# Peak of the stress-voiding rate: two derivations

## 1. Model, conventions, result

**Premises.**

- A metal line is free of stress at the absolute temperature $T_0$. It is held at a constant temperature $T$ with $0<T<T_0$.
- The tensile stress is thermoelastic and linear in the temperature drop: $\sigma=B\,(T_0-T)$, with $B>0$ constant.
- The voiding rate is a power of the stress times a thermally activated factor: $R=A\,\sigma^N e^{-Q/kT}$, with constants $A,N,Q>0$.

Here $k$ is Boltzmann's constant, $Q$ is an energy per event, and all temperatures in formulas are in kelvin. Setting $C=AB^N$ gives the McPherson–Dunn form

$$R(T)=C\,(T_0-T)^N e^{-Q/kT}. \tag{1}$$

**Competition.** Heating raises the exponential factor and lowers the stress factor. $R\to0$ for $T\to0^+$ and for $T\to T_0^-$. Since $R>0$ in between and $R$ is continuous, a maximum exists inside the interval.

**Result.** The maximum is unique and lies at the temperature $T_p$ with

$$NkT_p^2=Q\,(T_0-T_p), \tag{2}$$

$$T_p=\frac{\sqrt{Q^2+4NkQT_0}-Q}{2Nk}. \tag{3}$$

To first order in $\varepsilon=NkT_0/Q$,

$$T_p\simeq T_0-\frac{NkT_0^2}{Q}. \tag{4}$$

The apparent activation energy, defined as minus the slope of $\ln R$ against $\beta=1/kT$, is

$$E_{\rm app}(T)=Q-\frac{NkT^2}{T_0-T}. \tag{5}$$

Route A obtains (2)–(5) by differentiation. Route B obtains them from an inequality for the logarithm, and its peak is located without a derivative.

## 2. Route A: logarithmic derivative

### Stationary point

The logarithm is increasing, so $R$ and $\ln R$ peak at the same temperature. From (1),

$$\ln R=\ln C+N\ln(T_0-T)-\frac{Q}{kT}.$$

Differentiate:

$$\frac{d\ln R}{dT}=-\frac{N}{T_0-T}+\frac{Q}{kT^2}.$$

Put both terms over a common denominator:

$$\frac{d\ln R}{dT}=\frac{g(T)}{kT^2(T_0-T)},\qquad g(T)=Q(T_0-T)-NkT^2. \tag{6}$$

The denominator is positive on $0<T<T_0$. The sign of the slope is therefore the sign of $g$.

### One maximum

- $g(0)=QT_0>0$.
- $g(T_0)=-NkT_0^2<0$.
- $g'(T)=-Q-2NkT<0$ on the whole interval.

Hence $g$ has one zero $T_p$ in the interval. The rate rises below $T_p$ and falls above it, so $T_p$ is the global maximum. The condition $g(T_p)=0$ is (2).

### Solving for the temperature

Write (2) as a quadratic:

$$NkT_p^2+QT_p-QT_0=0.$$

The product of its roots is $-QT_0/(Nk)<0$, so one root is positive and one is negative. The positive root is (3).

In reduced form, with $\tau=T_p/T_0$,

$$\tau=\frac{\sqrt{1+4\varepsilon}-1}{2\varepsilon}=\frac{2}{1+\sqrt{1+4\varepsilon}}. \tag{7}$$

The second form follows on multiplying numerator and denominator by $\sqrt{1+4\varepsilon}+1$. It shows that $\tau$ falls as $\varepsilon$ grows. At fixed $T_0$, a larger $Q$ raises the peak temperature and a larger $N$ lowers it. The prefactor $C$ drops out.

### Expansion

For $4\varepsilon<1$ the binomial series gives

$$\sqrt{1+4\varepsilon}=1+2\varepsilon-2\varepsilon^2+4\varepsilon^3-\dots$$

Insert this in the first form of (7):

$$\tau=1-\varepsilon+2\varepsilon^2-\dots$$

Multiplication by $T_0$ and truncation after the linear term gives (4). The next term is $+2\varepsilon^2T_0$.

### Apparent activation energy

From $\beta=1/kT$ follows $d\beta=-dT/(kT^2)$. Therefore

$$E_{\rm app}=-\frac{d\ln R}{d\beta}=kT^2\,\frac{d\ln R}{dT}=Q-\frac{NkT^2}{T_0-T}.$$

This is (5). The subtracted term grows with $T$, because its numerator grows and its denominator shrinks. So $E_{\rm app}$ falls from $Q$ at $T\to0^+$, passes zero at $T_p$, and is negative above $T_p$.

### Curvature at the peak

Differentiate the slope once more:

$$\frac{d^2\ln R}{dT^2}=-\frac{N}{(T_0-T)^2}-\frac{2Q}{kT^3}.$$

Close to the peak this gives, to second order,

$$\ln\frac{R(T)}{R(T_p)}\simeq-\left[\frac{Q}{kT_p^3}+\frac{N}{2(T_0-T_p)^2}\right](T-T_p)^2. \tag{8}$$

## 3. Route B: an inequality for the logarithm

This route starts again from (1) and uses nothing from Section 2.

### The tool

For $z>0$,

$$\ln z\le z-1,\quad\text{with equality at } z=1 \text{ alone.} \tag{9}$$

Proof from $\ln z=\int_1^z dv/v$:

- For $z>1$ the integrand is below 1 inside the range, so $\ln z<z-1$.
- For $z<1$, $\ln z=-\int_z^1dv/v$. The integrand exceeds 1 inside the range, so $\ln z<-(1-z)=z-1$.

Replacing $z$ by $1/z$ gives the companion bound $\ln z\ge1-1/z$.

### Compare two temperatures

Let $S$ be a reference temperature in $(0,T_0)$ and $T$ any other temperature there. From (1),

$$\ln\frac{R(T)}{R(S)}=N\ln\frac{T_0-T}{T_0-S}-\frac Qk\left(\frac1T-\frac1S\right).$$

Apply (9) to the first term with $z=(T_0-T)/(T_0-S)$, for which

$$z-1=\frac{S-T}{T_0-S}.$$

The second term is $-(Q/k)(S-T)/(TS)$ without approximation. Together,

$$\ln\frac{R(T)}{R(S)}\le(S-T)\left[\frac{N}{T_0-S}-\frac{Q}{kTS}\right]. \tag{10}$$

### Choose the reference

Factor the right side of (10):

$$(S-T)\left[\frac{N}{T_0-S}-\frac{Q}{kTS}\right]=\frac{N\,(S-T)(T-T_*)}{T\,(T_0-S)},\qquad T_*=\frac{Q(T_0-S)}{NkS}.$$

The prefactor $N/[T(T_0-S)]$ is positive. If $T_*\neq S$, the product $(S-T)(T-T_*)$ is positive for $T$ between $S$ and $T_*$, and the bound does not settle which rate is larger. If $T_*=S$, the product is $-(T-S)^2$, which is never positive.

So impose $T_*=S$:

$$NkS^2=Q(T_0-S). \tag{11}$$

Complete the square:

$$\left(S+\frac{Q}{2Nk}\right)^2=\frac{Q^2+4NkQT_0}{4N^2k^2}.$$

Since $S>0$, the positive square root applies:

$$S=\frac{\sqrt{Q^2+4NkQT_0}-Q}{2Nk}.$$

This $S$ is positive. By (11), $T_0-S=NkS^2/Q>0$, so $S$ lies in the allowed interval.

### Global maximum with a margin

Name this reference $T_p$. Equation (11) gives $N/(T_0-T_p)=Q/(kT_p^2)$. Substitution in (10) yields

$$R(T)\le R(T_p)\exp\left[-\frac{Q\,(T-T_p)^2}{k\,T\,T_p^2}\right]. \tag{12}$$

The exponent is negative for every $T\ne T_p$. Thus $T_p$ is the unique global maximum, and (2) and (3) are proved a second time. Inequality (12) also caps the rate at any distance from the peak.

### Bounds in place of a series

Divide (11) by $QT_0$ and use $\tau=T_p/T_0$:

$$\tau=1-\varepsilon\tau^2.$$

- Since $\tau<1$, it follows that $\tau>1-\varepsilon$.
- If $\varepsilon<1$, then $\tau^2>(1-\varepsilon)^2$, and so $\tau<1-\varepsilon(1-\varepsilon)^2$.

Hence, for $\varepsilon<1$,

$$1-\varepsilon<\tau<1-\varepsilon+2\varepsilon^2-\varepsilon^3. \tag{13}$$

The estimate (4) lies below the true peak. Its error is smaller than $2\varepsilon^2T_0$, which proves that (4) is correct to first order.

### Apparent energy from two temperatures

Take $T_1<T_2$, both in $(0,T_0)$. The energy read from the straight line through two points of an Arrhenius plot is

$$E_{12}=\frac{\ln R(T_2)-\ln R(T_1)}{1/kT_1-1/kT_2}.$$

Insert (1) and use $1/kT_1-1/kT_2=(T_2-T_1)/(kT_1T_2)$:

$$E_{12}=Q-\frac{NkT_1T_2}{T_2-T_1}\ln\frac{T_0-T_1}{T_0-T_2}. \tag{14}$$

Set $z=(T_0-T_1)/(T_0-T_2)$. Then

$$z-1=\frac{T_2-T_1}{T_0-T_2},\qquad 1-\frac1z=\frac{T_2-T_1}{T_0-T_1}.$$

The bound (9) and its companion enclose the logarithm, and

$$\frac{NkT_1T_2}{T_0-T_1}<Q-E_{12}<\frac{NkT_1T_2}{T_0-T_2}. \tag{15}$$

Let both temperatures approach $T$. The outer members share the limit $NkT^2/(T_0-T)$, so $E_{12}$ tends to (5).

Inequality (15) also fixes the direction of change on each side of the peak:

- For $T_2\le T_p$, the right member is below $NkT_2^2/(T_0-T_2)\le Q$. So $E_{12}>0$, and the rate rises with temperature.
- For $T_1\ge T_p$, the left member is above $NkT_1^2/(T_0-T_1)\ge Q$. So $E_{12}<0$, and the rate falls.

### Cross-check of the routes

Near the peak, the exponent in (12) becomes $-Q(T-T_p)^2/(kT_p^3)$ to second order. Route A's result (8) contains the same term and a further $-N(T-T_p)^2/[2(T_0-T_p)^2]$. This is the quadratic term of $N\ln z$ that (9) discards, since $\ln z=(z-1)-(z-1)^2/2+\dots$ with $z-1=(T_p-T)/(T_0-T_p)$. The curvature and the bound agree.

## 4. Numbers for a model Al-Cu line

**Inputs.** The stress-free temperature is $T_0=$ 400 °C, or 673.15 K. The stress exponent $N=$ 2.5 and the activation energy $Q=$ 0.6 eV are assumed parameters. The results below are those of this model line.

**Peak.**

- Small parameter: $\varepsilon=$ 0.242.
- Peak from (3): $T_p=$ 560.4 K, or 287 °C.
- First-order estimate (4): 510.5 K, which is 49.9 K below the peak.
- Upper bound from (13): 579.6 K.

For this line the correction to (4) is thus 44.3 percent of the distance $T_0-T_p$. The closed form (3) removes this error at no cost in inputs.

**Sensitivity to the stress-free temperature.** Differentiate (2) at fixed $N$ and $Q$:

$$2NkT_p\,dT_p=Q\,(dT_0-dT_p)\quad\Rightarrow\quad\frac{dT_p}{dT_0}=\frac{Q}{Q+2NkT_p}=\frac1{\sqrt{1+4\varepsilon}}.$$

The last step uses (3). Here the derivative is 0.713: a small error in $T_0$ enters the peak temperature reduced by this factor.

**Rates and energies.** The table lists the rate relative to its peak from (1), the cap from (12), and the local energy from (5).

| Temperature (°C) | Relative rate | Cap | Apparent energy (eV) |
|---|---|---|---|
| 100 | 0.0226 | 0.125 | 0.500 |
| 150 | 0.130 | 0.373 | 0.446 |
| 200 | 0.424 | 0.700 | 0.359 |
| 350 | 0.458 | 0.869 | −1.07 |

The last row lies above the peak, and its apparent energy is negative.

The relative rate $R(T)/R(T_p)$ from (1) is plotted against temperature together with its cap from (12), for $T_0=$ 400 °C, $N=$ 2.5 and $Q=$ 0.6 eV. The two curves touch only at the peak, at 287 °C, and the first-order estimate (4) falls visibly below it. Towards $T_0$ the rate drops to zero while the cap stays well above it.

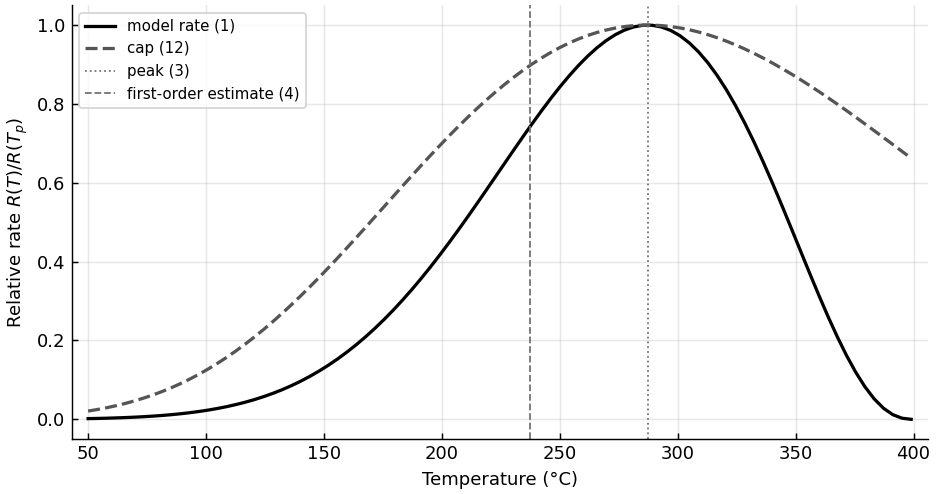

**Extrapolation from two bakes.** Let the rate be known at 150 °C and 200 °C. Equation (14) gives $E_{12}=$ 0.408 eV, which is less than $Q$. Continue the straight Arrhenius line to 100 °C:

$$R_{\rm line}(T)=R(T_1)\exp\left[-\frac{E_{12}}{k}\left(\frac1T-\frac1{T_1}\right)\right].$$

This exceeds the model rate by a factor of 1.29. The sign follows from (5): $E_{\rm app}$ increases with $\beta$, so $\ln R$ is concave in $\beta$, and a line through two of its points lies above the curve outside their interval.

If failure requires a fixed void size and $R$ is the constant growth rate of that size, the failure time is proportional to $1/R$. The line then predicts too short a life at 100 °C, by the same factor.

## 5. What each route assumes

### Common premises

Both routes use (1) on $0<T<T_0$ with $C,N,Q>0$ independent of temperature. They share the linear stress law and a single activated process. Neither requires $N$ to be an integer.

Two changes of premise show what the constants do.

**Linear activation energy.** Let $Q(T)=Q_0+aT$ with $Q_0>0$ and $a$ constant. Then

$$e^{-Q(T)/kT}=e^{-a/k}\,e^{-Q_0/kT}.$$

The first factor joins $C$. All results hold with $Q_0$ in place of $Q$.

**Prefactor proportional to $1/T$.** Let $C=C_1/T$ with constant $C_1>0$. The slope of $\ln R$ gains $-1/T$, and multiplying the stationary condition by $kT^2(T_0-T)$ gives

$$(N-1)kT^2+(Q+kT_0)T-QT_0=0.$$

For $N>1$ its positive root is

$$T=\frac{\sqrt{(Q+kT_0)^2+4(N-1)kQT_0}-(Q+kT_0)}{2(N-1)k}.$$

The model line then peaks at 553.6 K, a shift of −6.79 K. A constant $C$ is therefore a premise of (3) and not a matter of notation.

### Route A

- $\ln R$ is differentiable on the open interval.
- The sign of $g$ on the whole interval turns the stationary point into a global maximum. The condition $g=0$ alone would not do so.
- The series behind (4) is used for $4\varepsilon<1$. The closed form (3) needs no such limit.
- Equation (5) is a local slope at one temperature.

### Route B

- The logarithm obeys (9), and $N>0$ preserves the direction of the inequality when it is multiplied by $N$.
- The peak and its uniqueness need no derivative of $R$ and no separate existence argument: (11) constructs the point, and (12) compares it with every other temperature.
- The two-sided estimate (13) uses $\varepsilon<1$.
- A limit enters at one place, where the two-temperature energy (14) becomes the local energy (5).